# Inferring residence time from parasitic growth

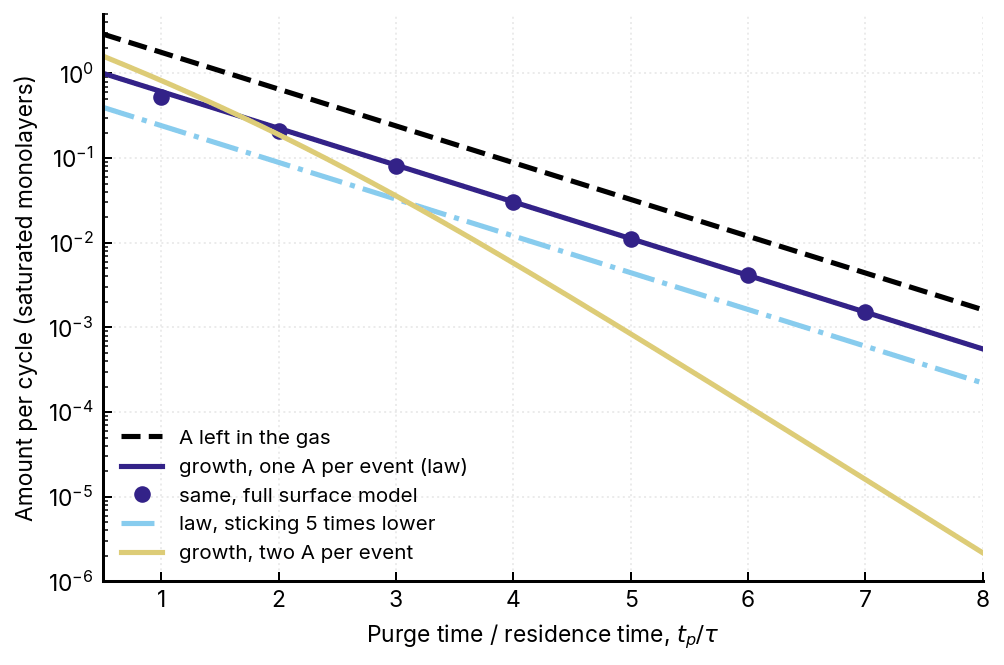

In this model of atomic-layer deposition, precursor A is purged from a well-mixed chamber before coreactant B enters. Any A left over can cause extra growth during the B dose. Walls store no A, and the saturated surface takes up none during the purge.

Read the figure in four steps:

1. **Black dashes:** how fast the purge empties the gas.
2. **Dark blue line and circles:** what the surface makes of the remainder, from a simple law and from the full surface model.
3. **Light blue:** the same law with less reactive A.
4. **Yellow:** a hypothetical growth reaction that consumes two A per event.

**Question.** An engineer knows growth against purge time in seconds, but not the residence time $\tau$. Assuming one A per event, she fits the long-purge tail and obtains $\tau_1$. In fact, each event needs two A, as in the yellow model. What is the true $\tau$?

- **A.** $\tau_1/2$
- **B.** $\tau_1$
- **C.** $2\tau_1$
- **D.** $\tau_1$ times a factor set by the reactivity of A

**Answer: C.** On the dark blue line, a tenfold drop takes about $2.3\tau$. Measure the same drop on the yellow curve between $10^{-4}$ and $10^{-5}$: it takes half that distance. If the engineer's tail drops tenfold in a time $\Delta$, the true relation is $\Delta\approx1.15\tau$, but her fit sets $\Delta\approx2.3\tau_1$. Hence $\tau\approx2\tau_1$.

**Why the others fail**

- **A** turns the correction round. The two-A reaction makes growth fall faster than the gas empties, so the fit makes the chamber seem quicker than it is.
- **B** would require the yellow tail to run parallel to the black dashes. It is steeper because growth follows the square of the leftover A.
- **D** confuses height with slope. Compare the two blue lines: lower sticking shifts the line down without tilting it. In the two-A tail, the rate constant likewise only multiplies the growth.